# Error of a submodel with frozen cut-boundary data

## 1. Premises and conventions

A wiring region of copper and SiCOH is replaced by a homogeneous, linearly elastic solid. A straight crack occupies $-a<x<a$, $y=0$, and its front runs along the third axis. The deformation is antiplane: the only displacement is $w(x,y)$, along the front. One longitudinal shear modulus $\mu$ governs both stresses,

$$\tau_{13}=\mu\,\partial_x w,\qquad \tau_{23}=\mu\,\partial_y w .$$

Equilibrium without body force gives $\nabla^2 w=0$. The crack faces are free of traction, displacements are bounded and the strain energy in any bounded region is finite. The mode III stress intensity factor is

$$K=\lim_{x\to a^+}\sqrt{2\pi(x-a)}\;\tau_{23}(x,0).$$

The global model has no crack. It carries the uniform stress $\tau_{23}=\tau$, so its displacement is $w_0=\tau y/\mu$. The submodel is the disk $r<R$ with $R>a$, centred on the crack and solved without discretisation error. Its boundary receives one of two sets of frozen data:

- displacement data, $w=(\tau R/\mu)\sin\theta$ on $r=R$;
- traction data, $\mu\,\partial_r w=\tau\sin\theta$ on $r=R$.

The traction data have zero resultant. They leave a constant in $w$ free, which is fixed by $w(R,0)=0$. The reference is the same crack in an unbounded body under the remote stress $\tau$. Two abbreviations are used:

$$\varepsilon=\frac{a^2}{R^2},\qquad \sigma=\begin{cases}+1&\text{displacement data}\\-1&\text{traction data.}\end{cases}$$

## 2. Reference solution

With $z=x+iy$, write $\mu w=\operatorname{Im}f(z)$. The Cauchy–Riemann equations give

$$f'(z)=\tau_{23}+i\tau_{13}.$$

The reference solution is

$$f_\infty=\tau\sqrt{z^2-a^2},$$

with the branch cut on the crack and $f_\infty\to\tau z$ at infinity. On the faces $f_\infty'=\tau z/\sqrt{z^2-a^2}$ is imaginary, so $\tau_{23}=0$ there. At the tip

$$K_\infty=\lim_{x\to a^+}\sqrt{2\pi(x-a)}\,\frac{\tau x}{\sqrt{x^2-a^2}}=\tau\sqrt{\pi a}. \tag{1}$$

The expansion $f_\infty=\tau\left(z-a^2/2z+\dots\right)$ shows what the frozen data miss. On $r=R$, to first order in $\varepsilon$,

$$\mu w_\infty=\tau R\left(1+\frac{\varepsilon}{2}\right)\sin\theta,\qquad \mu\,\partial_r w_\infty=\tau\left(1-\frac{\varepsilon}{2}\right)\sin\theta .$$

The frozen displacement is therefore too small and the frozen traction too large. The following sections find the resulting $K$ for every $\varepsilon<1$.

## 3. The correction field and its symmetry

Write $w=w_0+v$. Then $v$ is harmonic in the cracked disk, and

$$\mu\,\partial_y v=-\tau\ \text{ on both crack faces},\qquad v=0\ (\sigma=1)\ \text{ or }\ \partial_r v=0\ (\sigma=-1)\ \text{ on } r=R .$$

The function $-v(x,-y)$ satisfies the same conditions, including $v(R,0)=0$. The solution is unique, so $v$ is odd in $y$ and vanishes on the ligaments $a<|x|\le R$, $y=0$. The function $v(-x,y)$ also satisfies the differential equation and the boundary conditions, and it too vanishes on the ligaments. Hence $v$ is even in $x$.

## 4. A map that removes the outer boundary

Consider

$$s(z)=\frac{z}{1+\sigma z^2/R^2}. \tag{2}$$

**The image of the disk.** Put $p=z/R$ and $S=s/R$. For $S\neq0$, equation (2) is the quadratic $\sigma S p^2-p+S=0$, whose roots have the product $\sigma$, of modulus one. Either both roots lie on the unit circle or exactly one lies inside it. On the circle, $p=e^{i\theta}$ gives

$$S=\frac{1}{2\cos\theta}\ (\sigma=1),\qquad S=\frac{i}{2\sin\theta}\ (\sigma=-1).$$

These values fill two rays, $|S|\ge\tfrac12$, on the real axis for $\sigma=1$ and on the imaginary axis for $\sigma=-1$. The value $S=0$ belongs to $p=0$. The map is thus one-to-one from the open disk to the plane without the two rays.

**The rays carry no singularity.** Let $V(s)=v(z)$. The map is odd and has real coefficients, so $V$ is odd in $\operatorname{Im}s$ and even in $\operatorname{Re}s$.

- For $\sigma=1$, the two sides of a real ray are mirror images under $y\to-y$. There $V=0$ and $V$ is odd, so Schwarz reflection makes $V$ harmonic across the ray.
- For $\sigma=-1$, the two sides of an imaginary ray are mirror images under $x\to-x$. The normal derivative of $V$ vanishes there and $V$ is even, so $V$ is again harmonic across the ray.

At the finite ray ends $V$ is bounded, and isolated singularities of a bounded harmonic function are removable. The point $s=\infty$ corresponds to $z=\pm iR$ for $\sigma=1$ and to $z=\pm R$ for $\sigma=-1$. In both cases $v=0$ at these points, so $V\to0$ at infinity.

What remains is one crack in an unbounded plane, on $-c<s<c$, with

$$c=s(a)=\frac{a}{1+\sigma\varepsilon}.$$

Along the crack $ds/dx>0$, and the face condition becomes

$$\mu\,\frac{\partial V}{\partial(\operatorname{Im}s)}=-g(s),\qquad g(s)=\tau\,\frac{dx}{ds}. \tag{3}$$

The function $g$ is even.

## 5. Stress intensity in the mapped plane

Let $\mu V=\operatorname{Im}F(s)$. The solution is

$$F'(s)=\frac{1}{\pi\sqrt{s^2-c^2}}\int_{-c}^{c}\frac{g(u)\sqrt{c^2-u^2}}{s-u}\,du. \tag{4}$$

To verify it, approach the upper face. There $\sqrt{s^2-c^2}=i\sqrt{c^2-s^2}$, and the Plemelj formula splits the integral into a real principal value and $-i\pi g(s)\sqrt{c^2-s^2}$. Hence $\operatorname{Re}F'=-g$. On the lower face both signs change and the result is the same. For real $|s|>c$, $F'$ is real, so $V$ is constant on each ligament. At infinity $F'=O(s^{-2})$, so $V$ is single-valued and can be chosen to vanish there. Uniqueness identifies this solution with the field of Section 4.

The stress intensity factor in the $s$ plane follows from (4) as $s\to c^+$:

$$K_s=\frac{1}{\sqrt{\pi c}}\int_{-c}^{c}g(u)\sqrt{\frac{c+u}{c-u}}\,du
=2\sqrt{\frac{c}{\pi}}\int_0^c\frac{g(u)\,du}{\sqrt{c^2-u^2}}. \tag{5}$$

The second form uses $\sqrt{(c+u)/(c-u)}=(c+u)/\sqrt{c^2-u^2}$. Its part odd in $u$ integrates to zero because $g$ is even.

## 6. Return to the disk

The stress of $w_0$ is bounded and adds nothing to $K$. The singular part in the disk is $F'(s)\,s'(z)$. Near the tip $s-c=s'(a)(z-a)$ to first order, so

$$K=K_s\sqrt{s'(a)},\qquad s'(a)=\frac{1-\sigma\varepsilon}{(1+\sigma\varepsilon)^2}. \tag{6}$$

By (3), $g\,ds=\tau\,dx$. With $x=at$, equation (5) needs $c^2-s(x)^2$. The two factors are

$$c\mp s=\frac{a(1\mp t)(1\mp\sigma\varepsilon t)}{(1+\sigma\varepsilon)(1+\sigma\varepsilon t^2)},$$

and since $\sigma^2=1$,

$$c^2-s^2=\frac{a^2(1-t^2)(1-\varepsilon^2t^2)}{(1+\sigma\varepsilon)^2(1+\sigma\varepsilon t^2)^2}.$$

Therefore

$$K=2\tau\sqrt{\frac{c}{\pi}}\;\frac{\sqrt{1-\sigma\varepsilon}}{1+\sigma\varepsilon}\;(1+\sigma\varepsilon)\int_0^1\frac{(1+\sigma\varepsilon t^2)\,dt}{\sqrt{(1-t^2)(1-\varepsilon^2t^2)}} .$$

Insert $c=a/(1+\sigma\varepsilon)$ and divide by (1):

$$\boxed{\frac{K}{K_\infty}=\frac{2}{\pi}\sqrt{\frac{1-\sigma\varepsilon}{1+\sigma\varepsilon}}\int_0^1\frac{(1+\sigma\varepsilon t^2)\,dt}{\sqrt{(1-t^2)(1-\varepsilon^2t^2)}}} \tag{7}$$

With the complete elliptic integrals $\mathsf K(m)$ and $\mathsf E(m)$ of parameter $m=\varepsilon^2$, the integral equals

$$\mathsf K(\varepsilon^2)+\frac{\sigma}{\varepsilon}\left[\mathsf K(\varepsilon^2)-\mathsf E(\varepsilon^2)\right]. \tag{8}$$

The two kinds of data share one function: replacing $\varepsilon$ by $-\varepsilon$ exchanges them.

## 7. Leading error

For small $\varepsilon$ the square root in front of the integral is

$$\sqrt{\frac{1-\sigma\varepsilon}{1+\sigma\varepsilon}}=1-\sigma\varepsilon+\frac{\varepsilon^2}{2}+O(\varepsilon^3).$$

The substitution $t=\sin\psi$ turns $(2/\pi)\int_0^1(\dots)\,dt/\sqrt{1-t^2}$ into an average over $0<\psi<\pi/2$, for which $\langle t^2\rangle=\tfrac12$. Hence

$$\frac{2}{\pi}\int_0^1\frac{(1+\sigma\varepsilon t^2)\,dt}{\sqrt{(1-t^2)(1-\varepsilon^2t^2)}}=1+\frac{\sigma\varepsilon}{2}+\frac{\varepsilon^2}{4}+O(\varepsilon^3).$$

The product is

$$\frac{K}{K_\infty}=1-\sigma\frac{a^2}{2R^2}+\frac{a^4}{4R^4}+O\!\left(\frac{a^6}{R^6}\right). \tag{9}$$

Frozen displacements give $1-a^2/(2R^2)$ to leading order, and frozen tractions give $1+a^2/(2R^2)$. The leading errors are opposite, so the mean of the two results deviates from the reference by $a^4/(4R^4)$ to leading order.

Frozen tractions raise $K$ and frozen displacements lower it, both more strongly as the cut comes closer to the crack, in the plot of $K/K_\infty$ from (7) against $a/R$. The leading-order results, drawn for comparison, lie below the full ones for both kinds of data, and near the right edge the gap is much wider for frozen tractions. No other parameter has to be fixed, since the ratio depends on $a/R$ alone.

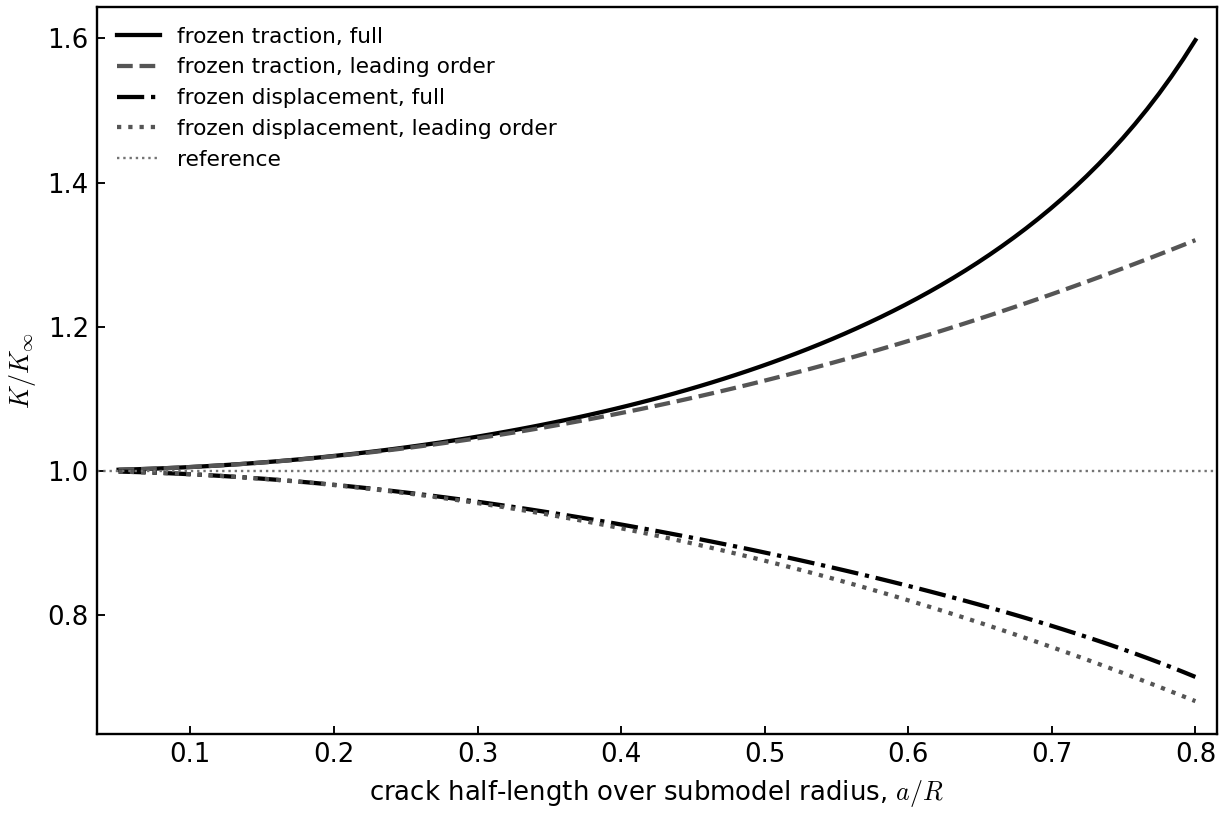

For a small permitted relative error $\delta$, the leading term gives the same submodel radius for both kinds of data:

$$R=\frac{a}{\sqrt{2\delta}}. \tag{10}$$

## 8. A second route to the same ratio

The symmetries of Section 3 make $f$ odd in $z$, with $\operatorname{Re}f=0$ on the crack faces. Both $f$ and $\sqrt{z^2-a^2}$ change sign across the crack, so their quotient is continuous there. It has no singularity at the tips, and it is even in $z$. Thus

$$f=\tau\sqrt{z^2-a^2}\sum_{n=0}^{\infty}b_n\left(\frac{z}{R}\right)^{2n},\qquad \frac{K}{K_\infty}=\sum_{n=0}^{\infty}b_n\varepsilon^n . \tag{11}$$

Reflection of $v$ in the circle continues $f$ beyond $r=R$, so the series converges on the cut. The displacement data read $\operatorname{Im}f=\tau R\sin\theta$. The traction data, by the polar Cauchy–Riemann equations, read $\operatorname{Re}f=\tau R\cos\theta$. Expand

$$\sqrt{z^2-a^2}=z\sum_{k=0}^{\infty}B_k\left(\frac{a}{z}\right)^{2k},\qquad B_k=(-1)^k\binom{1/2}{k},$$

and set $B_k=0$ for $k<0$. Comparison of the harmonics of order $2m+1$ gives

$$\sum_{n=0}^{\infty}\left[B_{n-m}\,\varepsilon^{n-m}-\sigma B_{n+m+1}\,\varepsilon^{n+m+1}\right]b_n=\delta_{m0},\qquad m=0,1,2,\dots \tag{12}$$

Kept to one unknown, this system reads $(1+\sigma\varepsilon/2)\,b_0=1$, which reproduces the leading term of (9). Kept to ten unknowns, it supplies the comparison in the table below.

## 9. Illustration: a crack in a copper and SiCOH wiring region

**Effective modulus.** The model region contains parallel copper lines along the crack front, each with a cube axis in that direction. Their longitudinal shear modulus is then $\mu_f=C_{44}=$ 75.7 GPa (compiled room-temperature value, Blaschke). The SiCOH matrix has an assumed shear modulus $\mu_m=$ 4 GPa, and the assumed copper volume fraction is $\phi=$ 0.3.

The lines are modelled as circular cores in concentric SiCOH shells. Such composite cylinders of all sizes, each with the same $\phi$, fill the region. Let the shell have outer radius $\rho$ and let the outer displacement be $w=\gamma y$. The fields are

$$w=A\gamma r\sin\theta\ \text{ (core)},\qquad w=\gamma\left(Br+\frac{D\rho^2}{r}\right)\sin\theta\ \text{ (shell)}.$$

Continuity at the outer radius requires $B+D=1$. Continuity of displacement and traction at the core, where $r^2=\phi\rho^2$, requires

$$A=B+\frac{D}{\phi},\qquad \mu_fA=\mu_m\left(B-\frac{D}{\phi}\right).$$

Hence $D=-\beta\phi B$ with $\beta=(\mu_f-\mu_m)/(\mu_f+\mu_m)$. The outer traction is $\mu_m(B-D)\gamma\sin\theta$, which is that of a homogeneous cylinder of modulus

$$\mu=\mu_m\,\frac{1+\beta\phi}{1-\beta\phi}. \tag{13}$$

Such a cylinder replaces homogeneous material of modulus $\mu$ without disturbing a uniform shear field. Filling the region with them therefore gives the effective modulus $\mu=$ 6.96 GPa.

**Submodel.** The crack half-length is $a=$ 2000 nm, the submodel radius is $R=$ 6000 nm, and the global shear stress is $\tau=$ 20 MPa. Then $\varepsilon=$ 0.111, and the frozen displacement has the amplitude $\tau R/\mu=$ 17.2 nm on the cut. The energy release rate in mode III is $G=K^2/(2\mu)$.

| Quantity | Reference | Frozen displacement | Frozen traction |
|---|---|---|---|
| $K/K_\infty$, leading order | 1 | 0.94444 | 1.0556 |
| $K/K_\infty$, equations (7) and (8) | 1 | 0.94713 | 1.0591 |
| $K/K_\infty$, equation (12), ten unknowns | 1 | 0.94713 | 1.0591 |
| $K$ in MPa m$^{1/2}$ | 0.05013 | 0.04748 | 0.05310 |
| $G$ in J/m² | 0.1806 | 0.1620 | 0.2026 |

Frozen displacement lowers $K$ by 5.29 percent, and frozen traction raises it by 5.91 percent. The corresponding changes of $G$ are a decrease of 10.3 percent and an increase of 12.2 percent.

For a permitted relative error $\delta=$ 0.01 in $K$, equation (10) gives $R=$ 1.414 × 10⁴ nm. Equation (7) gives this error at $R=$ 1.407 × 10⁴ nm for frozen displacement and at $R=$ 1.421 × 10⁴ nm for frozen traction. The moduli and the load cancel from these radii, which depend on $a$ and $\delta$ alone. The values of $G$ and of the cut displacement rest on the assumed matrix modulus and copper fraction and belong to the model region.